# Inverse Kirkendall segregation at a defect sink

**Result.** A binary alloy of A and B is irradiated, and vacancies (v) and interstitials (i) flow to a planar sink. At steady state the composition gradient is

$$\nabla c_A=\frac{c_Ac_B\,d_{Bv}d_{Bi}}{\Phi\,(d_{Bi}c_BD_A+d_{Ai}c_AD_B)}\left(\frac{d_{Av}}{d_{Bv}}-\frac{d_{Ai}}{d_{Bi}}\right)\nabla c_v ,\tag{1}$$

$$D_A=d_{Av}c_v+d_{Ai}c_i,\qquad D_B=d_{Bv}c_v+d_{Bi}c_i .$$

A is depleted at the sink when $d_{Av}/d_{Bv}>d_{Ai}/d_{Bi}$, and enriched when the inequality is reversed.

**Conventions.**

- The alloy fills $0<x<L$. The sink is the surface $x=0$, and all gradients lie along $x$, so $\nabla=d/dx$.
- $c_A,c_B,c_v,c_i$ are atomic fractions. The defects are dilute, so $c_A+c_B=1$ and $\nabla c_B=-\nabla c_A$.
- Fluxes $J$ are taken relative to the lattice and have the unit of velocity. Division by the uniform atomic volume gives number fluxes.
- $d_{Av},d_{Bv},d_{Ai},d_{Bi}$ are positive diffusivity coefficients for the transport of A or B by vacancies or interstitials. They are constants at fixed temperature.
- $\Phi=1+\partial\ln\gamma_A/\partial\ln c_A$ is the thermodynamic factor, with $\gamma_A$ the activity coefficient. The solution is stable, so $\Phi>0$.

Two further averages are used:

$$D_v=c_Ad_{Av}+c_Bd_{Bv},\qquad D_i=c_Ad_{Ai}+c_Bd_{Bi}.$$

## Problem 1. Fluxes of atoms and defects

Each atomic species moves by exchange with vacancies and as interstitials. Cross-coefficients between the species are set to zero, and the defect formation free energies do not depend on composition. Find the fluxes.

### Solution

The atom fluxes are

$$J_A=-\Phi D_A\nabla c_A+c_A(d_{Av}\nabla c_v-d_{Ai}\nabla c_i),\tag{2}$$

$$J_B=-\Phi D_B\nabla c_B+c_B(d_{Bv}\nabla c_v-d_{Bi}\nabla c_i),\tag{3}$$

and the defect fluxes are

$$J_v=(d_{Av}-d_{Bv})\Phi c_v\nabla c_A-D_v\nabla c_v,\tag{4}$$

$$J_i=-(d_{Ai}-d_{Bi})\Phi c_i\nabla c_A-D_i\nabla c_i.\tag{5}$$

*Proof.* An A atom that jumps into a vacancy moves one way while the vacancy moves the other way. The driving force is therefore $-\nabla(\mu_A-\mu_v)$. An A atom that moves as an interstitial carries the defect with it, and the driving force is $-\nabla(\mu_A+\mu_i)$. With mobilities proportional to the fractions of both partners,

$$J_A^v=-\frac{d_{Av}c_Ac_v}{k_BT}\nabla(\mu_A-\mu_v),\qquad J_A^i=-\frac{d_{Ai}c_Ac_i}{k_BT}\nabla(\mu_A+\mu_i).$$

For dilute defects $\nabla\mu_v=k_BT\,\nabla c_v/c_v$ and $\nabla\mu_i=k_BT\,\nabla c_i/c_i$. For the atoms $\nabla\mu_A=k_BT\,\Phi\,\nabla c_A/c_A$. Insertion gives

$$J_A^v=-d_{Av}(\Phi c_v\nabla c_A-c_A\nabla c_v),\qquad J_A^i=-d_{Ai}(\Phi c_i\nabla c_A+c_A\nabla c_i),$$

whose sum is (2).

The same $\Phi$ holds for B. At fixed temperature and pressure the Gibbs–Duhem relation reads $c_A\nabla\mu_A+c_B\nabla\mu_B=0$. If $\Phi_B$ is the factor of B, this becomes $\Phi\nabla c_A+\Phi_B\nabla c_B=0$, and $\nabla c_B=-\nabla c_A$ gives $\Phi_B=\Phi$. Exchange of the labels then turns (2) into (3).

Each vacancy jump moves one atom in the opposite direction, so $J_v=-(J_A^v+J_B^v)$. Each interstitial jump moves one atom in the same direction, so $J_i=J_A^i+J_B^i$. With $\nabla c_B=-\nabla c_A$ these sums are (4) and (5).

## Problem 2. The steady-state conditions

No atoms pass through the back face $x=L$, and the lattice has no sinks between the two faces. Show what the steady state demands of the fluxes.

### Solution

At every depth

$$J_A=0,\qquad J_B=0,\qquad J_v=J_i .\tag{6}$$

*Proof.* Production and recombination of defects leave the number of A atoms unchanged. The balance of A is therefore $\partial c_A/\partial t=-\partial J_A/\partial x$. At steady state $J_A$ does not depend on $x$, and since it vanishes at $x=L$ it vanishes everywhere. The same argument holds for B. From Problem 1, $J_A+J_B=J_i-J_v$, and the left side is zero.

The two defect currents carry equal numbers of vacancies and interstitials to the sink. Their effects on the composition need not cancel, because each current can have its own preference for A or B.

## Problem 3. The composition gradient

Derive (1) from $J_A=J_B=0$, and find how the two defect gradients are related.

### Solution

Let

$$Q=d_{Bi}c_BD_A+d_{Ai}c_AD_B .$$

The composition gradient is (1), whose denominator is $\Phi Q$, and the defect gradients obey

$$\nabla c_i=\frac{c_AD_Bd_{Av}+c_BD_Ad_{Bv}}{Q}\,\nabla c_v .\tag{7}$$

*Proof.* With $\nabla c_B=-\nabla c_A$, the conditions $J_A=0$ and $J_B=0$ are

$$\Phi D_A\nabla c_A=c_A(d_{Av}\nabla c_v-d_{Ai}\nabla c_i),$$

$$-\Phi D_B\nabla c_A=c_B(d_{Bv}\nabla c_v-d_{Bi}\nabla c_i).$$

Multiply the first line by $c_Bd_{Bi}$ and the second by $c_Ad_{Ai}$. Both then contain the term $-c_Ac_Bd_{Ai}d_{Bi}\nabla c_i$, which drops out of their difference:

$$\Phi Q\,\nabla c_A=c_Ac_B(d_{Av}d_{Bi}-d_{Ai}d_{Bv})\nabla c_v .$$

Taking $d_{Bv}d_{Bi}$ out of the bracket gives (1).

For (7), multiply the first line by $D_B$ and the second by $D_A$, and add. The left sides cancel, and

$$0=(c_AD_Bd_{Av}+c_BD_Ad_{Bv})\nabla c_v-Q\,\nabla c_i .$$

All coefficients in (7) are positive, so the vacancy and interstitial fractions rise in the same direction.

## Problem 4. From the vacancy flux to the vacancy gradient

The vacancy flux (4) contains the composition gradient as well as $\nabla c_v$. Show that at steady state a flux of vacancies towards the sink nevertheless requires $c_v$ to rise away from the sink.

### Solution

At steady state

$$J_v=-K\,\nabla c_v,\qquad K=\frac{d_{Av}d_{Bv}c_vD_i+d_{Ai}d_{Bi}c_iD_v}{Q}>0 .\tag{8}$$

*Proof.* Insert (1) into (4). The coefficient $K$ satisfies

$$KQ=D_vQ-(d_{Av}-d_{Bv})\,c_vc_Ac_B\,(d_{Av}d_{Bi}-d_{Ai}d_{Bv}).$$

With $c_A+c_B=1$,

$$Q=c_v(c_Bd_{Av}d_{Bi}+c_Ad_{Bv}d_{Ai})+c_id_{Ai}d_{Bi}.$$

The part of $KQ$ proportional to $c_i$ is $d_{Ai}d_{Bi}c_iD_v$. In the part proportional to $c_v$, the terms with $d_{Av}^2$ and $d_{Bv}^2$ cancel. What remains is

$$d_{Av}d_{Bv}c_v\left[c_A^2d_{Ai}+c_B^2d_{Bi}+c_Ac_B(d_{Ai}+d_{Bi})\right]=d_{Av}d_{Bv}c_vD_i ,$$

because the square bracket equals $(c_A+c_B)(c_Ad_{Ai}+c_Bd_{Bi})$. This proves (8).

Substitution of $\nabla c_v=-J_v/K$ in (1) expresses the segregation through the defect flux:

$$\nabla c_A=-\frac{c_Ac_B\,d_{Bv}d_{Bi}}{\Phi\,(d_{Av}d_{Bv}c_vD_i+d_{Ai}d_{Bi}c_iD_v)}\left(\frac{d_{Av}}{d_{Bv}}-\frac{d_{Ai}}{d_{Bi}}\right)J_v .\tag{9}$$

## Problem 5. Depletion or enrichment

Vacancies flow towards the surface at every depth $0<x<L$, so $J_v<0$ there. The layer contains both species and has the mean composition $\bar c_A$. Prove the criterion for depletion of A at the surface.

### Solution

Let

$$S=\frac{d_{Av}}{d_{Bv}}-\frac{d_{Ai}}{d_{Bi}} .$$

Then $c_A(0)<\bar c_A$ for $S>0$, $c_A(0)>\bar c_A$ for $S<0$, and the composition is uniform for $S=0$.

*Proof.* In (9) the factor that multiplies $S$ is positive, since $-J_v>0$. Hence $\nabla c_A$ has the sign of $S$ at every depth. For $S>0$ the fraction $c_A$ increases steadily from the surface to the back face, so its surface value lies below its mean. For $S<0$ it decreases steadily, and its surface value lies above the mean. For $S=0$ its gradient vanishes.

Two special cases separate the mechanisms:

- If interstitials have no preference, $d_{Ai}=d_{Bi}$, then A is depleted when $d_{Av}>d_{Bv}$. Vacancies that arrive at the surface send the faster exchanging species back into the layer.
- If vacancies have no preference, $d_{Av}=d_{Bv}$, then A is enriched when $d_{Ai}>d_{Bi}$. Interstitials carry the species with the larger coefficient to the surface.

When both preferences favour the same species, the two effects oppose each other, and $S$ decides between them.

## Problem 6. A Cu–Ni metal film under self-ion bombardment

A model Cu–Ni film of thickness 100 nm is bombarded with Ni ions at 700 K. Its free surface is the sink. At the depth 10 nm the Cu fraction is 0.4. Find the local gradient of the Cu fraction, and decide whether Cu is depleted at the surface.

The model has these premises:

- The ions produce mobile vacancy–interstitial pairs uniformly, at an assumed rate $G$ of 10⁻⁴ s$^{-1}$ per atom. Recombination of these pairs is left out.
- Implanted atoms, sputtering and ballistic mixing are left out of the atom balance.
- The coefficients follow $d=d_0\exp(-E/k_BT)$. The assumed prefactors are 10⁻⁶ m²/s for both species with vacancies and 10⁻⁷ m²/s for both species with interstitials.
- The assumed vacancy barriers are 0.9 eV for Cu and 1.0 eV for Ni. The assumed interstitial barriers are 0.12 eV for Cu and 0.15 eV for Ni.
- The assumed thermodynamic factor is 0.8. The assumed local vacancy fraction is 6 × 10⁻⁷, and the local interstitial fraction is assumed to satisfy $D_ic_i=D_vc_v$.

### Solution

At this depth the Cu fraction rises into the film by 1.59 atomic percent per nm. Cu is depleted at the surface of the model film, and Ni is enriched there.

*Proof.* Take A = Cu and B = Ni. The coefficients are as follows.

| Carrier | $d_{\mathrm{Cu}}$ (m²/s) | $d_{\mathrm{Ni}}$ (m²/s) | $d_{\mathrm{Cu}}/d_{\mathrm{Ni}}$ |
|---|---|---|---|
| Vacancy | 3.31 × 10⁻¹³ | 6.31 × 10⁻¹⁴ | 5.25 |
| Interstitial | 1.37 × 10⁻⁸ | 8.32 × 10⁻⁹ | 1.64 |

The vacancy ratio exceeds the interstitial ratio, so $S>0$.

*Defect flux.* Without recombination the steady vacancy balance is $dJ_v/dx=G$. No vacancies pass through the back face, so

$$J_v(x)=-\int_x^L G\,dx'=-G(L-x).$$

This is negative at every depth $x<L$, as Problem 5 requires. At the chosen depth its magnitude is 0.00900 nm/s.

*Vacancy gradient.* The assumed relation between the defect fractions gives $c_i=D_vc_v/D_i$, which is 9.77 × 10⁻¹². Equation (8) then yields $K$ = 1.39 × 10⁻¹³ m²/s. The vacancy fraction rises into the film by $G(L-x)/K$, which is 6.48 × 10⁻⁸ per nm.

*Composition gradient.* Insertion of these values in (1) gives $dc_{\mathrm{Cu}}/dx$ = 0.0159 per nm, the stated result. Since $S$ is positive and does not depend on composition in this model, Problem 5 gives depletion of Cu at the surface.

*Where the sign changes.* With equal prefactors for the two species, $S>0$ is equivalent to

$$E_{\mathrm{Ni},v}-E_{\mathrm{Cu},v}>E_{\mathrm{Ni},i}-E_{\mathrm{Cu},i}.$$

Temperature does not enter this inequality. If the other three barriers are kept, segregation vanishes at

$$E_{\mathrm{Cu},i}^{*}=E_{\mathrm{Ni},i}-(E_{\mathrm{Ni},v}-E_{\mathrm{Cu},v}),$$

which is 0.0500 eV. For a smaller Cu interstitial barrier, $S$ is negative and Cu is enriched at the surface. The assumed barrier lies above this value, in agreement with the depletion found.

The Cu interstitial barrier $E_{\mathrm{Cu},i}$ is varied in the plot of the local Cu gradient at three temperatures, with the depth of 10 nm, the Cu fraction of 0.4, the vacancy fraction of 6 × 10⁻⁷ and all other model parameters held fixed. The curves differ in steepness, but all pass through zero at $E_{\mathrm{Cu},i}^{*}$ = 0.0500 eV. The gradient is negative below this barrier and positive above it.

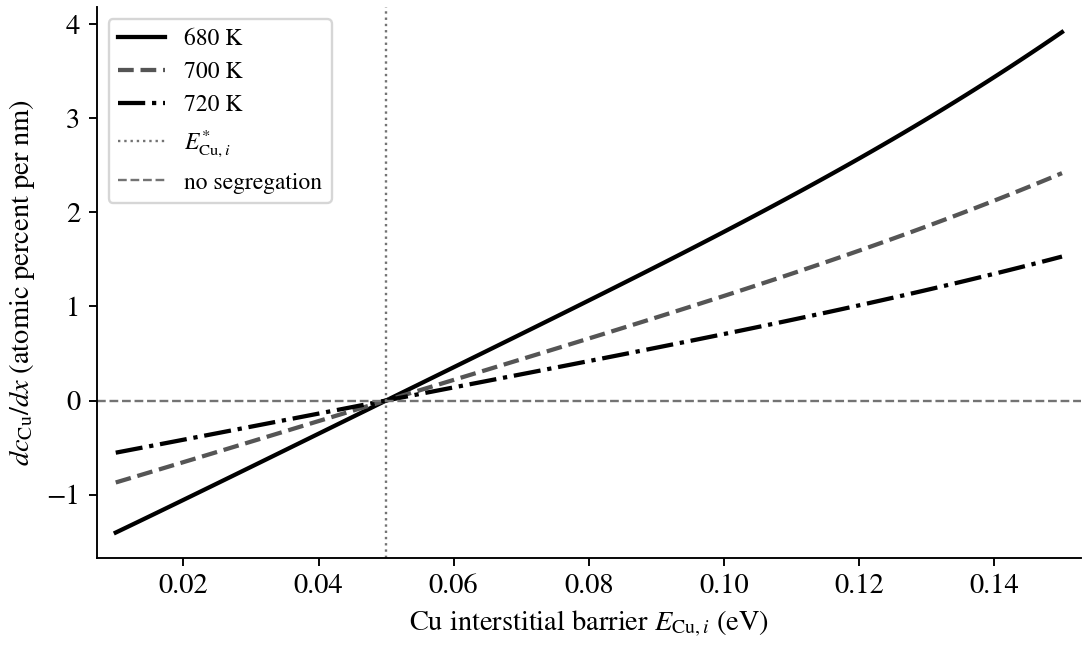

